# Logarithmic self-limitation of hot-carrier damage

When each trapped electron raises the barrier for the hot electrons that follow it, the damage slows its own growth. For a lightly doped drain (LDD) transistor that obeys the premises below, the density $N$ of trapped electrons per unit area follows

$$\frac{dN}{dt}=k\,e^{-N/N_s},\qquad N(t)=N_s\ln\!\left(1+\frac{kt}{N_s}\right).$$

Here $k$ is the generation rate in the fresh device and $N_s$ is the density that lowers this rate by a factor $e$. The slope of $N$ against $t$ on logarithmic axes falls continuously from 1 towards 0, so a power law continued from an early reading with the slope measured there predicts too short a lifetime.

## 1. Model and premises

The device is an n-channel transistor under constant stress bias. Negative charge collects in the spacer region, in the dielectric above the lightly doped drain extension. The coordinate $z$ runs from the silicon surface into the dielectric. The elementary charge $q$ is positive, so an electron at electrostatic potential $\psi$ has potential energy $-q\psi$. All parameters introduced in the premises are assumed parameters of the model.

**P1. Geometry.** The damaged zone is planar and laterally uniform. The drain extension is a conducting sheet at $z=0$. A dielectric of permittivity $\varepsilon$ separates it from a plane electrode at $z=D$, which represents the gate. The bias fixes the potentials of both conductors.

**P2. Trapped charge.** The trapped electrons form a uniform sheet of charge density $-qN$ at $z=d$, with $0<d<D$. At the start of the stress $N=0$. Trapped electrons are not released.

**P3. Hot electrons.** A flux $J_0$ of hot electrons per unit area and time strikes the interface. Their energy $E$ of motion along $z$, measured from the silicon conduction-band edge at the surface, is distributed as

$$j(E)=\frac{J_0}{E_h}\,e^{-E/E_h},\qquad E\ge 0 .$$

Neither $J_0$ nor the energy scale $E_h$ depends on $N$ or on time.

**P4. Barrier.** In the fresh device under stress, the conduction-band edge of the dielectric, $U_0(z)$, does not decrease between $z=0$ and $z=d$. Its value at $z=d$ is $\Phi_0>0$, on the energy scale of P3. Electrons move classically in the laterally averaged potential, without scattering, tunnelling or image-force lowering.

**P5. Generation.** An electron that reaches $z=d$ breaks a bond and stays trapped at the resulting defect with a constant probability $p$. The supply of bonds is not depleted. One defect thus corresponds to one trapped electron.

## 2. The barrier rises in proportion to the trapped charge

Poisson's equation is linear, so the potential is that of the fresh device plus a contribution $\psi(z)$ from the trapped sheet. By P1 the conductor potentials are fixed, which gives $\psi(0)=\psi(D)=0$. On either side of the sheet there is no added charge, so $\psi$ is linear in $z$. With $\psi_d=\psi(d)$,

$$\psi(z)=\psi_d\,\frac{z}{d}\quad(0\le z\le d),\qquad \psi(z)=\psi_d\,\frac{D-z}{D-d}\quad(d\le z\le D).$$

The added field $-d\psi/dz$ is $-\psi_d/d$ below the sheet and $\psi_d/(D-d)$ above it. Gauss's law requires $\varepsilon$ times the jump of the field to equal the sheet charge:

$$\varepsilon\,\psi_d\left(\frac{1}{D-d}+\frac{1}{d}\right)=-qN .$$

The bracket equals $D/[d(D-d)]$. Solving for $\psi_d$ gives

$$\psi_d=-\frac{q\,f\,d}{\varepsilon}\,N,\qquad f=1-\frac{d}{D}. \tag{1}$$

The charge induced on the drain extension is $\varepsilon$ times the added field at its surface:

$$\Delta\sigma=-\frac{\varepsilon\,\psi_d}{d}=+q f N. \tag{2}$$

The extension therefore loses $fN$ conduction electrons per unit area. Section 7 turns this loss into a change of drain current.

Between the interface and the trapped sheet, the potential energy of an electron is now

$$U(z)=U_0(z)-q\psi(z)=U_0(z)+\frac{q^2 f N}{\varepsilon}\,z .$$

The first term does not decrease with $z$, by P4, and neither does the second. The highest point on the way to the sheet is therefore at $z=d$, and the barrier is

$$\Phi(N)=\Phi_0+\frac{q^2 f d}{\varepsilon}\,N. \tag{3}$$

## 3. The rate law

By P4, an electron reaches the sheet if its energy exceeds $\Phi$. Integrating the distribution of P3 gives the flux that arrives there:

$$J(N)=\int_{\Phi}^{\infty}\frac{J_0}{E_h}\,e^{-E/E_h}\,dE=J_0\,e^{-\Phi(N)/E_h}.$$

By P5 the generation rate is $pJ(N)$. Inserting Eq. (3) splits the exponential into a constant factor and a factor that depends on $N$:

$$\frac{dN}{dt}=k\,e^{-N/N_s}, \tag{4}$$

with

$$k=p\,J_0\,e^{-\Phi_0/E_h},\qquad N_s=\frac{\varepsilon E_h}{q^2 f d}. \tag{5}$$

The exponential feedback is the joint result of a barrier linear in $N$ and a distribution exponential in energy. Equations (3) and (5) combine to $\Phi-\Phi_0=E_h\,N/N_s$, so $N_s$ is the trapped density that raises the barrier by $E_h$. It does not contain $J_0$, $p$ or $\Phi_0$, which enter through $k$.

## 4. Integration

Multiply Eq. (4) by $e^{N/N_s}$. The left side becomes a total derivative:

$$\frac{d}{dt}\left(N_s\,e^{N/N_s}\right)=k .$$

Integrate from $0$ to $t$, using $N(0)=0$ from P2:

$$N_s\left(e^{N/N_s}-1\right)=kt. \tag{6}$$

Each step is reversible, so Eq. (6) determines the unique solution. Define the characteristic time and the reduced time by

$$\tau=\frac{N_s}{k},\qquad y=\frac{t}{\tau}=\frac{kt}{N_s}.$$

Dividing Eq. (6) by $N_s$, adding 1 and taking the logarithm gives

$$\boxed{N(t)=N_s\ln(1+y)=N_s\ln\!\left(1+\frac{kt}{N_s}\right)} \tag{7}$$

**Early times.** For $s>0$ we have $1-s<1/(1+s)<1$. Integrating over $s$ from $0$ to $y$ gives $y-y^2/2<\ln(1+y)<y$, and hence

$$kt\left(1-\frac{y}{2}\right)<N<kt .$$

The damage starts linearly in time and falls short of $kt$ by a fraction smaller than $y/2$.

**Late times.** Write $\ln(1+y)=\ln y+\ln(1+1/y)$. The last term lies between $0$ and $1/y$, so $N$ exceeds $N_s\ln(t/\tau)$ by less than $N_s/y$. The damage added in one decade of time is

$$N(10t)-N(t)=N_s\ln\frac{1+10y}{1+y}\;\longrightarrow\;N_s\ln 10\qquad(y\to\infty). \tag{8}$$

Each late decade adds the same amount. The solution has no finite saturation level: the feedback drives the rate towards zero while $N$ keeps growing.

**The rate.** Equation (7) gives $e^{-N/N_s}=1/(1+y)$. By Eq. (4) the rate is then $k/(1+y)$, which has fallen to half its initial value at $t=\tau$. Its reciprocal is

$$\left(\frac{dN}{dt}\right)^{-1}=\frac{1}{k}+\frac{t}{N_s}. \tag{9}$$

A plot of the reciprocal rate against time is thus a straight line. Its intercept gives $k$ and its slope gives $N_s$.

## 5. The apparent time exponent

For $t>0$, define the apparent exponent as the local slope on logarithmic axes:

$$n=\frac{d\ln N}{d\ln t}=\frac{t}{N}\,\frac{dN}{dt}.$$

For a power law $N\propto t^m$ this definition returns the constant $m$. For the present solution, insert $dN/dt=k/(1+y)$, Eq. (7) and $kt=N_s y$:

$$\boxed{n(y)=\frac{y}{(1+y)\ln(1+y)}} \tag{10}$$

To find how $n$ varies, introduce the reduced damage $u=N/N_s=\ln(1+y)$. It increases strictly from $0$ to $\infty$ as $y$ does. Since $y/(1+y)=1-e^{-u}$,

$$n=\frac{1-e^{-u}}{u}=\int_0^1 e^{-us}\,ds. \tag{11}$$

Three properties follow from this form.

1. For $u>0$ and $s>0$ the integrand lies between 0 and 1, so $0<n<1$. As $u\to0$ the integrand tends to 1 uniformly, so $n\to1$.
2. The derivative $dn/du=-\int_0^1 s\,e^{-us}\,ds$ is negative. The exponent therefore falls continuously and strictly with time, and is constant over no interval.
3. Since $1-e^{-u}<1$, we have $n<1/u$, so $n\to0$ as $y\to\infty$.

The approach to zero is logarithmic. In the product

$$n\ln y=\frac{y}{1+y}\cdot\frac{\ln y}{\ln(1+y)}$$

both factors tend to 1, so $n$ behaves as $1/\ln y$ at late times.

By continuity and monotonicity, the exponent takes each value between 0 and 1 once. Solving Eq. (10) numerically gives $n=1/2$ at $y=$ 3.92. A slope of one half in some time window is thus compatible with Eq. (4), as is any other slope between 0 and 1.

Equation (11) also shows that $n$ is fixed by $N/N_s$. Two stress runs with the same $N_s$ and different $k$ have equal exponents at equal damage. At equal times, the run with the larger $k$ has the larger $y$ and hence the smaller exponent.

## 6. Lifetime projection

Let failure be defined by a trapped density $N_f$, and write $u_f=N_f/N_s$. Equation (6) gives the lifetime directly:

$$t_f=\frac{N_s}{k}\left(e^{N_f/N_s}-1\right)=\tau\left(e^{u_f}-1\right). \tag{12}$$

Now suppose that a test ends at a time $t_1$, with damage $N_1<N_f$ and local exponent $n_1$. A power law $N_1(t/t_1)^m$ drawn through the last reading reaches $N_f$ at

$$t_{\mathrm{pl}}=t_1\left(\frac{N_f}{N_1}\right)^{1/m}. \tag{13}$$

To compare the two times, integrate the definition of $n$ from $t_1$ to $t_f$. Because $n<n_1$ after $t_1$,

$$\ln\frac{N_f}{N_1}=\int_{t_1}^{t_f}n\,\frac{dt}{t}<n_1\ln\frac{t_f}{t_1}.$$

For any $m\ge n_1$, the right side is at most $m\ln(t_f/t_1)$. Dividing by $m$ and exponentiating gives

$$t_{\mathrm{pl}}<t_f\qquad(m\ge n_1). \tag{14}$$

This covers the tangent at the last reading, for which $m=n_1$. It also covers the straight line on logarithmic axes through an earlier reading $(t_0,N_0)$ and the last one. That line has the slope

$$m=\frac{\ln(N_1/N_0)}{\ln(t_1/t_0)}=\frac{1}{\ln(t_1/t_0)}\int_{t_0}^{t_1}n\,\frac{dt}{t},$$

which is an average of exponents larger than $n_1$. Both constructions underestimate the lifetime at the bias of the test.

The sensitivity of the lifetime to its three parameters follows from differentiating the logarithm of Eq. (12), with the other two held fixed in each case. By Eq. (11), $u_f e^{u_f}/(e^{u_f}-1)=1/n_f$, where $n_f$ is the exponent at failure. Hence

$$\frac{\partial\ln t_f}{\partial\ln k}=-1,\qquad \frac{\partial\ln t_f}{\partial\ln N_f}=\frac{1}{n_f},\qquad \frac{\partial\ln t_f}{\partial\ln N_s}=1-\frac{1}{n_f}. \tag{15}$$

The last derivative is negative, because $n_f<1$. A smaller $N_s$ means stronger feedback and a longer life. For $n_f<1/2$, a small relative error in $N_s$ shifts the lifetime more than the same relative error in $k$.

## 7. From trapped charge to drain current

One more premise connects $N$ to a terminal measurement.

**P6. Readout.** The current is read at a fixed gate voltage and a fixed, small drain voltage, where the transistor acts as a set of resistances in series. Their sum in the fresh device is $R_{\mathrm{on}}$. The damaged part of the extension has length $L$, width $W$, constant mobility $\mu$ and a fresh electron sheet density $N_e$. The other resistances do not change, and the readout leaves $N$ unchanged.

The fresh resistance of the damaged part is

$$R_0=\frac{L}{W q\mu N_e}.$$

By Eq. (2), the electron density falls to $N_e-fN=N_e(1-\xi)$, where $\xi=fN/N_e$ is the fraction of electrons removed. For $\xi<1$ the resistance becomes $R_0/(1-\xi)$, an increase of

$$\Delta R=R_0\,\frac{\xi}{1-\xi}.$$

At fixed voltage the current is inversely proportional to the total resistance. With $\rho=R_0/R_{\mathrm{on}}<1$, the fractional loss of current is

$$\delta=\frac{\Delta R}{R_{\mathrm{on}}+\Delta R}=\frac{\rho\,\xi}{1-(1-\rho)\,\xi}. \tag{16}$$

Multiplying out and collecting the terms in $\xi$ gives $\xi=\delta/[\rho+(1-\rho)\delta]$. The trapped density that belongs to a current loss $\delta$ is therefore

$$N=\frac{N_e}{f}\,\frac{\delta}{\rho+(1-\rho)\,\delta}. \tag{17}$$

Since $\xi$ is proportional to $N$, the chain rule applied to Eq. (16) gives the time exponent of the current loss:

$$\frac{d\ln\delta}{d\ln t}=\frac{n}{1-(1-\rho)\,\xi}. \tag{18}$$

It is larger than $n$. Current readings must therefore be converted with Eq. (17) before Eqs. (9) to (15) are applied to them.

**Range of validity.** Equations (6) to (15) follow from Eq. (4) with constant positive $k$ and $N_s$ and with $N(0)=0$, whatever mechanism produces that rate law. The expressions (5) for the two constants rest on P1 to P5, which include an extension that remains a conducting sheet during stress. Equations (16) to (18) also require P6 and $N<N_e/f$.

## 8. Numerical illustration

Take a model LDD transistor with the assumed parameters in the table. All results that follow are those of this model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Relative permittivity of the dielectric | $\varepsilon/\varepsilon_0$ | 4 |
| Height of the trapped sheet | $d$ | 3 nm |
| Distance to the upper electrode | $D$ | 30 nm |
| Fresh barrier | $\Phi_0$ | 3 eV |
| Hot-electron energy scale | $E_h$ | 0.15 eV |
| Hot-electron flux | $J_0$ | 10²⁴ cm⁻² s⁻¹ |
| Generation probability | $p$ | 10⁻⁶ |
| Electron density of the extension | $N_e$ | 2 × 10¹³ cm⁻² |
| Mobility | $\mu$ | 100 cm²/(V s) |
| Damaged length | $L$ | 50 nm |
| Width | $W$ | 1000 nm |
| Fresh total resistance | $R_{\mathrm{on}}$ | 1000 Ω |

**Constants.** Equation (1) gives $f=$ 0.90. Equation (5) gives $N_s=$ 1.23 × 10¹² cm⁻² and $k=$ 2.06 × 10⁹ cm⁻² s⁻¹, so $\tau=$ 596 s. The fresh resistance of the damaged zone is $R_0=$ 156 Ω, which makes $\rho=$ 0.156.

**Time dependence.** Equations (7), (10) and (16) give the following history.

| $t$ (s) | $y$ | $N$ (cm⁻²) | $n$ | $\delta$ (%) |
|---|---|---|---|---|
| 10 | 0.0168 | 2.04 × 10¹⁰ | 0.992 | 0.0144 |
| 100 | 0.168 | 1.91 × 10¹¹ | 0.926 | 0.135 |
| 1000 | 1.68 | 1.21 × 10¹² | 0.636 | 0.890 |
| 10⁴ | 16.8 | 3.53 × 10¹² | 0.328 | 2.87 |
| 10⁵ | 168 | 6.30 × 10¹² | 0.194 | 5.81 |
| 10⁶ | 1680 | 9.12 × 10¹² | 0.135 | 9.80 |

Over these five decades the exponent falls from 0.992 to 0.135, although the mechanism and its parameters stay the same. The last decade adds 2.82 × 10¹² cm⁻², within one percent of the limit $N_s\ln 10=$ 2.83 × 10¹² cm⁻² from Eq. (8).

**Lifetime.** Define failure as a current loss of 10 %. Equation (17) gives $N_f=$ 9.24 × 10¹² cm⁻². This corresponds to $\xi=$ 0.416, inside the range $\xi<1$ required in Section 7. The reduced damage is $u_f=$ 7.53, so the barrier has risen by 1.13 eV and the generation rate has dropped by a factor of 1860. Equation (12) gives $t_f=$ 1.11 × 10⁶ s. Without feedback, the constant rate $k$ would produce the same damage in $N_f/k=$ 4480 s.

At failure the exponent of the trapped density is $n_f=$ 0.133, while that of the current loss, from Eq. (18), is 0.205. By Eq. (15), the logarithmic sensitivity of the lifetime is 7.53 with respect to $N_f$ and −6.53 with respect to $N_s$.

**Power-law projection.** For a test that ends at 1000 s, the tangent power law has $m=$ 0.636, and Eq. (13) predicts failure at 2.45 × 10⁴ s. The model's lifetime is longer by a factor of 45.2. Extending the test to 10⁴ s lowers the tangent exponent to 0.328 and moves the prediction to 1.88 × 10⁵ s. In agreement with Eq. (14), the model's lifetime is still longer, now by a factor of 5.89.

Why do both projections fall short? The plot shows $N(t)$ from Eq. (7) on logarithmic axes, for $N_s=$ 1.23 × 10¹² cm⁻² and $\tau=$ 596 s, together with the tangent power laws at 1000 s and 10⁴ s. Each tangent keeps its slope while the solution bends away below it, so both reach the failure density $N_f$ before the solution does at $t_f=$ 1.11 × 10⁶ s.

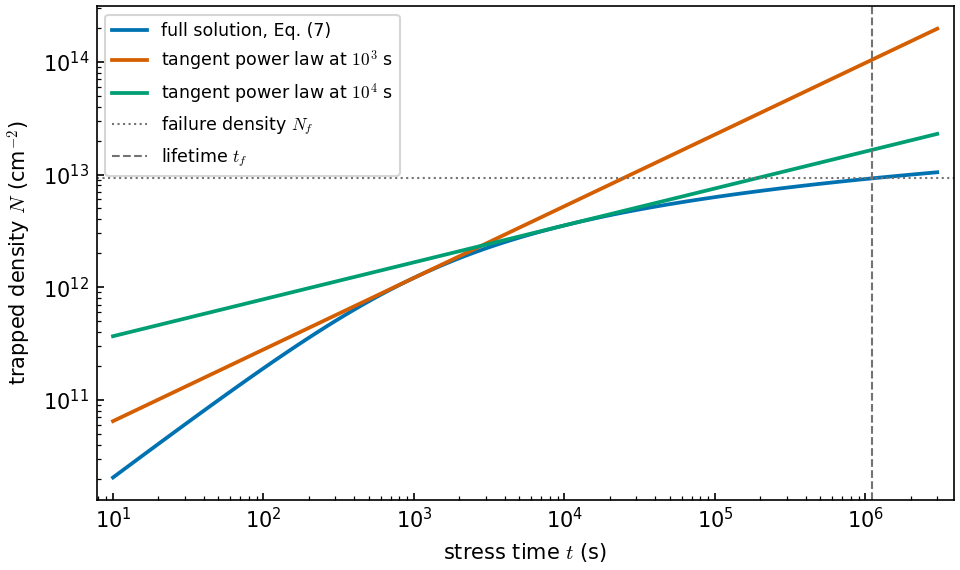

